\section*{The dissociation floor of hydrogen passivation and its inference from annealing data}

A $P_b$ centre is a silicon dangling bond at the interface between Si(111) and its oxide. Molecular hydrogen converts it into the passivated centre $P_b\mathrm H$, and thermal dissociation converts it back. When both steps run together, the unpassivated fraction tends to a non-zero limit, the dissociation floor. The inverse problem is to find the two rates, the floor and their errors from readings of that fraction after anneals. It is solved here for an anneal at $400\,^{\circ}\mathrm C$ in $1$ atm of hydrogen.

\subsection*{1. Model and conventions}

The results hold under five premises.
\begin{enumerate}
\item The interface has a fixed number $N_0$ of identical, independent sites per unit area. Each is either $P_b$ or $P_b\mathrm H$, and $f$ is the fraction in the state $P_b$.
\item The sites change by two steps,
\begin{equation}
P_b+\mathrm H_2\to P_b\mathrm H+\mathrm H,\qquad P_b\mathrm H\to P_b+\mathrm H .
\label{eq:steps}
\end{equation}
The first has the rate $a=k_f[\mathrm H_2]$ per $P_b$ centre, where $[\mathrm H_2]$ is the number density of molecules in the oxide at the interface. The second has the rate $k_d$ per $P_b\mathrm H$ centre.
\item The released hydrogen atoms are removed and do not react with the sites again.
\item The absolute temperature $T$ and $[\mathrm H_2]$ are constant during an anneal, and no reaction occurs during heating, cooling or readout. At fixed $T$, $[\mathrm H_2]$ is proportional to the hydrogen pressure $p$ (Henry's law).
\item The dissociation rate is independent of $[\mathrm H_2]$ and obeys the Arrhenius law $k_d=\nu\exp(-E_d/k_BT)$, with the same $\nu$ and $E_d$ at all temperatures used. Here $k_B$ is Boltzmann's constant.
\end{enumerate}

Readings of $f$ have independent errors of zero mean and standard deviation $\sigma$. Temperature readings have independent errors of zero mean and standard deviation $\sigma_T$, and times are taken as free of error. The symbol $\delta$ denotes a reading or an estimate minus its true value. Errors are propagated to first order about error-free data, with the coefficients evaluated at the estimates. A number after $\pm$ is one standard deviation.

\subsection*{2. Statements}

\paragraph{Statement 1 (floor and relaxation rate).} The unpassivated fraction follows
\begin{equation}
f(t)=f_\infty+\bigl[f(0)-f_\infty\bigr]e^{-\lambda t},
\label{eq:sol}
\end{equation}
with
\begin{equation}
f_\infty=\frac{k_d}{k_d+k_f[\mathrm H_2]},\qquad \lambda=k_d+k_f[\mathrm H_2].
\label{eq:floor}
\end{equation}
A fraction that starts above $f_\infty$ falls monotonically and stays above it. If $f(0)=1$ and $a>k_d$, it reaches $2f_\infty$ at the time $t_*$ below. If $a$ is the passivation rate at pressure $p$, the floor equals $1/2$ at the pressure $p_{1/2}$:
\begin{equation}
t_*=\frac1\lambda\ln\frac{a}{k_d},\qquad p_{1/2}=p\,\frac{k_d}{a}.
\label{eq:scales}
\end{equation}

\paragraph{Statement 2 (inversion of a hydrogen series).} Let $y_0,y_1,y_2$ be readings of $f$ after the times $0,\tau,2\tau$ in hydrogen at the temperature $T_A$. If the ratio $r$ defined below lies between 0 and 1, one and only one curve of the form \eqref{eq:sol} passes through them, and it has
\begin{equation}
r=\frac{y_1-y_2}{y_0-y_1},\qquad \lambda=-\frac{\ln r}{\tau},\qquad f_\infty=\frac{y_0y_2-y_1^2}{y_0-2y_1+y_2}.
\label{eq:three}
\end{equation}
The rates are $k_d=\lambda f_\infty$ and $a=\lambda(1-f_\infty)$. The standard deviations of $\lambda$ and $f_\infty$ are
\begin{equation}
\sigma_\lambda=\frac{\sigma\sqrt{2(1+r+r^2)}}{\tau\,|y_1-y_2|},\qquad
\sigma_f=\sigma\,\frac{\sqrt{1+4r^2+r^4}}{(1-r)^2}.
\label{eq:sigA}
\end{equation}
For every spacing $\tau$, $\sigma_f>\sigma$. Three such readings therefore cannot resolve a floor smaller than the error of one reading.

\paragraph{Statement 3 (inversion of a vacuum series).} Let three specimens start from $f=0$ and be annealed without hydrogen for times $t_i$ at distinct temperatures $T_i$, giving readings $w_i$ between 0 and 1 ($i=1,2,3$). With the time unit $t_u=1\,\mathrm s$, define
\begin{equation}
L_i=-\ln(1-w_i),\qquad z_i=\ln\frac{L_it_u}{t_i},\qquad x_i=\frac1{k_BT_i}.
\label{eq:defs}
\end{equation}
Let $\bar x$ be the mean of the $x_i$, and put $d_i=x_i-\bar x$ and $S=\sum_i d_i^2$. The unweighted least-squares estimates of $E_d$ and of $\ln(k_dt_u)$ at $x=1/k_BT$ are
\begin{equation}
E_d=-\frac1S\sum_i d_iz_i,\qquad \hat z(x)=\sum_i c_i(x)z_i,\qquad c_i(x)=\frac13+\frac{(x-\bar x)d_i}{S},
\label{eq:fit}
\end{equation}
and $\ln(\nu t_u)=\hat z(0)$. Each point has the variance
\begin{equation}
s_i^2=G_i^2\sigma^2+B_i^2\sigma_T^2,\qquad G_i=\frac{e^{L_i}}{L_i},\qquad B_i=\frac{E_d}{k_BT_i^2},
\label{eq:si}
\end{equation}
and the estimates have
\begin{equation}
\begin{aligned}
\mathrm{Var}\,E_d&=\frac1{S^2}\sum_i d_i^2s_i^2,\qquad \mathrm{Var}\,\hat z(x)=\sum_i c_i(x)^2s_i^2,\\
\mathrm{Cov}\bigl(E_d,\hat z(0)\bigr)&=-\frac1S\sum_i d_i\,c_i(0)\,s_i^2 .
\end{aligned}
\label{eq:varB}
\end{equation}
The factor $G_i$ is least, and equal to $e$, when $w_i=1-1/e$.

\paragraph{Statement 4 (floor from both series).} Put $x_A=1/k_BT_A$, $B_A=E_d/k_BT_A^2$ and $c_i=c_i(x_A)$. With $\lambda$ from the hydrogen series and $k_d$ from the vacuum series, the floor at the true temperature of the hydrogen series is estimated by
\begin{equation}
f_\infty=\frac{k_d}{\lambda},\qquad k_d=\frac{e^{\hat z(x_A)}}{t_u}.
\label{eq:comb}
\end{equation}
The variances of the logarithms are
\begin{equation}
\sigma_{\ln k}^2=\sum_i c_i^2s_i^2+B_A^2\sigma_T^2,\qquad
\sigma_{\ln f}^2=\sigma_{\ln k}^2+\frac{\sigma_\lambda^2}{\lambda^2}.
\label{eq:budget}
\end{equation}
If, in addition, all readings of $f$ are multiplied by a common factor $1+\eta$ and all temperature readings are too high by a common offset $\theta$, the estimate shifts by
\begin{equation}
\delta\ln f_\infty=\eta\sum_i c_iG_iw_i+\theta\,k_BE_d\Bigl[(x_A-\bar x)^2-\sum_i c_id_i^2\Bigr].
\label{eq:common}
\end{equation}
The errors of the two scales in \eqref{eq:scales} are
\begin{equation}
\delta t_*=\Bigl(\frac1a-t_*\Bigr)\frac{\delta\lambda}{\lambda}-\frac{\delta\ln k_d}{a},\qquad
\delta\ln p_{1/2}=\frac{\delta\ln f_\infty}{1-f_\infty}.
\label{eq:dscales}
\end{equation}

\subsection*{3. Data}

The following readings were made for this exercise and rounded as data are. Everything inferred from them belongs to the model interface of Section 1. Temperatures are quoted on the Celsius scale, whose zero lies at $273.15$ K. The errors, rounding included, are $\sigma=0.01$ and $\sigma_T=2$ K.

Series A is an anneal of oxidised Si(111) at $400\,^{\circ}\mathrm C$ in $1$ atm of hydrogen, read at intervals of $\tau=5$ s:
\begin{equation}
y_0=0.99,\qquad y_1=0.29,\qquad y_2=0.09.
\end{equation}
Series B consists of three vacuum anneals of passivated specimens of the same interface, each taken to start from $f=0$.
\begin{center}
\begin{tabular}{cccc}
\hline
$i$ & temperature ($^{\circ}$C) & $t_i$ (s) & $w_i$\\
\hline
1 & $550$ & $3600$ & $0.60$\\
2 & $600$ & $480$ & $0.63$\\
3 & $650$ & $60$ & $0.53$\\
\hline
\end{tabular}
\end{center}
The unknowns are $\nu$ and $E_d$, together with $a$, $k_d$ and $f_\infty$ under the conditions of series A.

\subsection*{4. Inferred parameters}

\paragraph{Series A alone.} The readings give $r=0.286$, so Statement 2 applies:
\begin{equation}
\lambda=(0.251\pm0.017)\ \mathrm{s^{-1}},\qquad f_\infty=0.010\pm0.023.
\end{equation}
Their product is $k_d=(0.0025\pm0.0058)\ \mathrm{s^{-1}}$. The relaxation rate is fixed to $6.6$ per cent. The floor and the dissociation rate both lie within one standard deviation of zero, so series A does not establish that dissociation occurs.

\paragraph{Series B.} Equations \eqref{eq:defs} to \eqref{eq:si} give the following values, with $\bar x=13.320\ \mathrm{eV^{-1}}$, $S=1.167\ \mathrm{eV^{-2}}$ and $x_A=17.239\ \mathrm{eV^{-1}}$.
\begin{center}
\begin{tabular}{ccccccc}
\hline
$i$ & $x_i$ (eV$^{-1}$) & $z_i$ & $G_i\sigma$ & $B_i\sigma_T$ & $s_i$ & $c_i$\\
\hline
1 & $14.098$ & $-8.276$ & $0.027$ & $0.088$ & $0.092$ & $2.946$\\
2 & $13.290$ & $-6.180$ & $0.027$ & $0.078$ & $0.082$ & $0.235$\\
3 & $12.571$ & $-4.375$ & $0.028$ & $0.070$ & $0.075$ & $-2.182$\\
\hline
\end{tabular}
\end{center}
The Arrhenius parameters are
\begin{equation}
E_d=(2.56\pm0.08)\ \mathrm{eV},\qquad \ln(\nu t_u)=27.8\pm1.0,
\end{equation}
so that $\nu=1.1 \times 10^{12}\ \mathrm{s^{-1}}$. By \eqref{eq:varB}, the correlation coefficient of the two estimates is $0.9989$. Their errors largely cancel in $\hat z(x_A)=\hat z(0)-E_dx_A$, whose standard deviation is $0.32$. Adding them as if they were independent would give $1.7$.

Three points and two parameters leave one check. With $\mu=(x_2-x_3)/(x_1-x_3)$, the combination $\Delta=z_2-\mu z_1-(1-\mu)z_3$ vanishes for points on a straight line and has the variance $s_2^2+\mu^2s_1^2+(1-\mu)^2s_3^2$. The data give $\Delta=0.03\pm0.10$. They agree with the Arrhenius law over the range of series B, and its extension to $T_A$ rests on premise 5.

\paragraph{Both series.} Equations \eqref{eq:comb} and \eqref{eq:budget} give $k_d=8.4 \times 10^{-8}\ \mathrm{s^{-1}}$ at $T_A$, with $\sigma_{\ln k}=0.34$. The passivation rate is $a=\lambda-k_d=0.251\ \mathrm{s^{-1}}$, and the floor is
\begin{equation}
f_\infty=3.4 \times 10^{-7},\qquad \sigma_{\ln f}=0.35.
\end{equation}
One standard deviation of the logarithm spans the interval from $2.4 \times 10^{-7}$ to $4.8 \times 10^{-7}$. The floor agrees with the estimate from series A alone within the error of that estimate. Since averaging $n$ independent series divides $\sigma_f$ by $\sqrt n$, it would take $n=(\sigma_f/f_\infty)^2=5 \times 10^{9}$ repetitions of series A to bring that error down to the floor itself.

Inserting the combined estimate \eqref{eq:comb} into \eqref{eq:sol} gives the plotted course of $f$ from $f(0)=1$ at $400\,^{\circ}\mathrm C$ in $1$ atm of hydrogen, shown also with $\ln f_\infty$ shifted by $\pm\sigma_{\ln f}$ at fixed $\lambda$ and with dissociation left out. The readings of series A lie on the initial exponential fall, where the curves cannot be told apart, and $f$ drops below the reading error $\sigma$ after about $18$ s. Dissociation bends the curve towards the floor only around $t_*=60$ s, more than four decades below $\sigma$, which is why the vacuum series is needed.

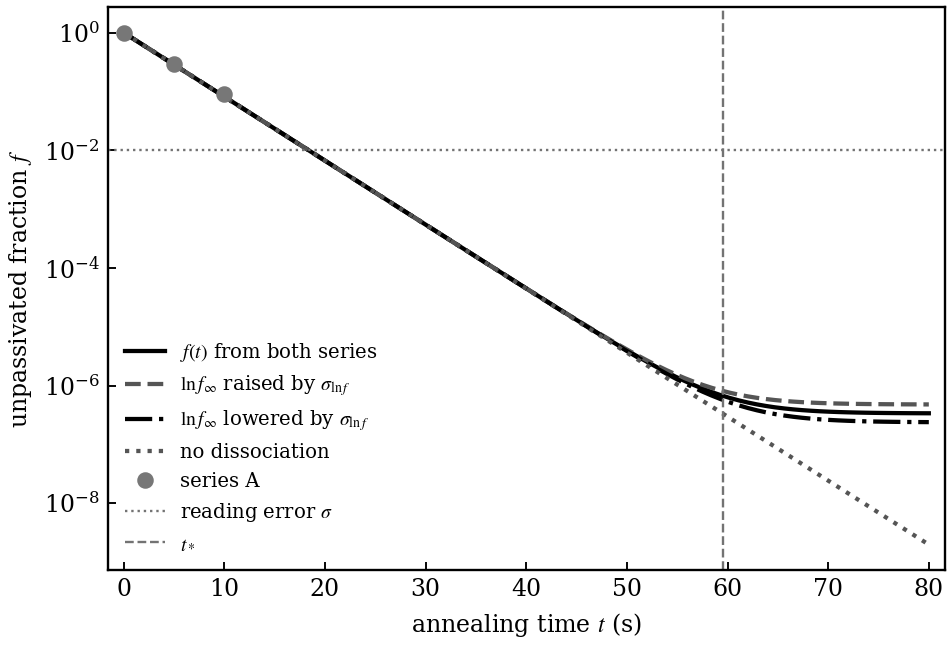

The variance $\sigma_{\ln f}^2$ divides as follows.
\begin{center}
\begin{tabular}{lcc}
\hline
source & term & share (per cent)\\
\hline
vacuum anneal 1 & $c_1^2s_1^2$ & $60.0$\\
vacuum anneal 2 & $c_2^2s_2^2$ & $0.3$\\
vacuum anneal 3 & $c_3^2s_3^2$ & $22.1$\\
temperature of series A & $B_A^2\sigma_T^2$ & $14.1$\\
relaxation rate & $\sigma_\lambda^2/\lambda^2$ & $3.6$\\
\hline
\end{tabular}
\end{center}
The coolest vacuum anneal contributes more than half, because it has both the largest weight $|c_i|$ and the largest $s_i$. Grouped by kind, the temperature errors contribute $0.33$ to $\sigma_{\ln f}$ and the readings of $f$ contribute $0.12$, the two adding in quadrature.

For common errors, \eqref{eq:common} becomes
\begin{equation}
\delta\ln f_\infty=1.97\,\eta+0.0033\,\frac{\theta}{\mathrm K}.
\end{equation}
A common offset equal to $\sigma_T$ shifts $\ln f_\infty$ by $0.0065$, less than a tenth of the contribution of independent temperature errors of the same size.

\paragraph{Derived quantities.} By \eqref{eq:scales} and \eqref{eq:dscales}, a fully unpassivated interface comes within a factor of 2 of its floor after $t_*=(60\pm4)$ s. No longer anneal under these conditions can lower $f$ by more than a further factor of 2. Half of the sites would remain unpassivated at $p_{1/2}=3.4 \times 10^{-7}$ atm, a value uncertain by a factor of $1.4$.

The readings depend on $k_f$ and $[\mathrm H_2]$ through their product, so they cannot separate the two. An assumed $[\mathrm H_2]=5 \times 10^{17}\ \mathrm{cm^{-3}}$ gives $k_f=5.0 \times 10^{-19}\ \mathrm{cm^3\,s^{-1}}$. An assumed site density $N_0=10^{13}\ \mathrm{cm^{-2}}$ gives a residual density $N_0f_\infty=3.4 \times 10^{6}\ \mathrm{cm^{-2}}$ of $P_b$ centres.

Finally, a specimen passivated at the temperature and pressure of series A for much longer than $t_*$ would enter series B at the floor instead of at $f=0$. By \eqref{eq:sol} with $a=0$, this lowers the value of $k_dt_i$ inferred from $w_i$ by $-\ln(1-f_\infty)=3.4 \times 10^{-7}$. The reading error of $L_i$ is $\sigma/(1-w_i)\ge0.021$, so the starting value $f=0$ is consistent with the result.

\subsection*{5. Proofs}

\paragraph{Proof of Statement 1.} By premises 1 to 3, the first step in \eqref{eq:steps} lowers $f$ at the rate $af$ and the second raises it at the rate $k_d(1-f)$:
\begin{equation}
\frac{df}{dt}=-af+k_d(1-f)=-(a+k_d)\Bigl(f-\frac{k_d}{a+k_d}\Bigr).
\end{equation}
By premise 4 the coefficients are constant. With $\lambda$ and $f_\infty$ from \eqref{eq:floor}, the derivative of $(f-f_\infty)e^{\lambda t}$ is zero, which proves \eqref{eq:sol}. The difference $f-f_\infty$ keeps its sign and decreases monotonically in magnitude.

At the floor both steps proceed at the same rate per site, $af_\infty=k_d(1-f_\infty)=ak_d/\lambda$. Their sum is the reaction $\mathrm H_2\to2\mathrm H$, so the floor is a stationary state that keeps consuming molecules.

For $f(0)=1$, the condition $f=2f_\infty$ reads $e^{\lambda t}=(1-f_\infty)/f_\infty=a/k_d$, which gives $t_*$. The floor equals $1/2$ when the passivation rate equals $k_d$. By Henry's law this means $a\,p_{1/2}/p=k_d$, which completes \eqref{eq:scales}.

\paragraph{Proof of Statement 2.} With $A=f(0)-f_\infty$ and $r=e^{-\lambda\tau}$, equation \eqref{eq:sol} gives $y_j=f_\infty+Ar^j$. Hence
\begin{equation}
\begin{aligned}
y_0-y_1&=A(1-r), & y_1-y_2&=Ar(1-r),\\
y_0-2y_1+y_2&=A(1-r)^2, & y_0y_2-y_1^2&=f_\infty A(1-r)^2 .
\end{aligned}
\end{equation}
The quotient within each row gives \eqref{eq:three}, so the parameters are unique. Conversely, for $0<r<1$ the choice $A=(y_0-y_1)/(1-r)$, $f_\infty=y_0-A$ reproduces all three readings.

Differentiating $\lambda\tau=\ln[(y_0-y_1)/(y_1-y_2)]$ gives
\begin{equation}
\delta\lambda=\frac{r\,\delta y_0-(1+r)\,\delta y_1+\delta y_2}{\tau\,(y_1-y_2)}.
\label{eq:dlam}
\end{equation}
Differentiating $f_\infty(y_0-2y_1+y_2)=y_0y_2-y_1^2$ gives
\begin{equation}
A(1-r)^2\,\delta f_\infty=(y_2-f_\infty)\,\delta y_0-2(y_1-f_\infty)\,\delta y_1+(y_0-f_\infty)\,\delta y_2 ,
\end{equation}
and, since $y_j-f_\infty=Ar^j$,
\begin{equation}
\delta f_\infty=\frac{r^2\,\delta y_0-2r\,\delta y_1+\delta y_2}{(1-r)^2}.
\label{eq:df}
\end{equation}
For independent errors the variance is $\sigma^2$ times the sum of the squared coefficients. With $r^2+(1+r)^2+1=2(1+r+r^2)$ this proves \eqref{eq:sigA}. For $0<r<1$ the numerator of $\sigma_f/\sigma$ exceeds 1 and its denominator is below 1, so $\sigma_f>\sigma$. The error of $k_d$ from this series follows from $\delta k_d=\lambda\,\delta f_\infty+f_\infty\,\delta\lambda$. Both terms contain the same readings, so the coefficients of each $\delta y_j$ from \eqref{eq:dlam} and \eqref{eq:df} are combined before squaring.

\paragraph{Proof of Statement 3.} Without hydrogen $a=0$, so $f_\infty=1$ and $\lambda=k_d$. With $f(0)=0$, equation \eqref{eq:sol} gives $w_i=1-e^{-k_dt_i}$. Thus $L_i=k_d(T_i)t_i$, and by premise 5 error-free points lie on the line $z=\ln(\nu t_u)-E_dx$.

Write the fitted line as $\hat z(x)=b-E_d(x-\bar x)$ and minimise $\sum_i(z_i-b+E_dd_i)^2$. Because $\sum_id_i=0$, the two normal equations decouple into $b=\frac13\sum_iz_i$ and $E_dS=-\sum_id_iz_i$. This proves \eqref{eq:fit}. The weights satisfy
\begin{equation}
\sum_ic_i(x)=1,\qquad \sum_ic_i(x)\,d_i=x-\bar x ,
\label{eq:sums}
\end{equation}
so the fit reproduces any straight line.

A reading error changes $z_i$ by $\delta w_i/[(1-w_i)L_i]=G_i\,\delta w_i$. A temperature reading too high by $\delta T_i$ means that the true $x$ exceeds the nominal $x_i$ by $\delta T_i/k_BT_i^2$. The point, entered at the nominal $x_i$, then lies below the true line by $B_i\,\delta T_i$. Its total displacement is
\begin{equation}
\epsilon_i=G_i\,\delta w_i-B_i\,\delta T_i ,
\label{eq:eps}
\end{equation}
with the variance \eqref{eq:si}. The estimates are linear in the $z_i$, so $\delta E_d=-\sum_id_i\epsilon_i/S$ and $\delta\hat z(x)=\sum_ic_i(x)\epsilon_i$. The $\epsilon_i$ are independent, and averaging the squares and the product of these two sums gives \eqref{eq:varB}. The derivative of $e^L/L$ is $e^L(L-1)/L^2$, which changes from negative to positive at $L=1$, that is, at $w=1-1/e$.

\paragraph{Proof of Statement 4.} Equation \eqref{eq:comb} is \eqref{eq:floor} with $\lambda$ in the denominator. The fitted line is evaluated at the temperature reading of series A. If that reading is too high by $\delta T_A$, the estimate of $\ln k_d$ is too high by $B_A\,\delta T_A$. Therefore
\begin{equation}
\delta\ln f_\infty=\sum_ic_i\epsilon_i+B_A\,\delta T_A-\frac{\delta\lambda}{\lambda}.
\label{eq:dlnf}
\end{equation}
The five terms come from different readings and are independent, which proves \eqref{eq:budget}.

A common factor $1+\eta$ leaves $r$, and hence $\lambda$, unchanged. It gives $\delta w_i=\eta w_i$, which in \eqref{eq:eps} and \eqref{eq:dlnf} produces the first term of \eqref{eq:common}. A common offset gives $\delta T_i=\delta T_A=\theta$. Since $B_i=k_BE_dx_i^2$ and $B_A=k_BE_dx_A^2$, it contributes $\theta k_BE_d(x_A^2-\sum_ic_ix_i^2)$. Inserting $x_i=\bar x+d_i$ and using \eqref{eq:sums} gives
\begin{equation}
x_A^2-\sum_ic_ix_i^2=x_A^2-\bar x^2-2\bar x(x_A-\bar x)-\sum_ic_id_i^2=(x_A-\bar x)^2-\sum_ic_id_i^2 ,
\end{equation}
which is the bracket in \eqref{eq:common}.

Lastly, $k_d/a=f_\infty/(1-f_\infty)$ implies $\delta\ln(k_d/a)=\delta\ln f_\infty/(1-f_\infty)$, the second relation in \eqref{eq:dscales}. With $\lambda(1-f_\infty)=a$, the variation of $t_*$ is
\begin{equation}
\delta t_*=-t_*\frac{\delta\lambda}{\lambda}-\frac{\delta\ln f_\infty}{a}.
\end{equation}
Substituting $\delta\ln f_\infty=\delta\ln k_d-\delta\lambda/\lambda$ gives the first relation in \eqref{eq:dscales}, whose two terms are independent and add in quadrature.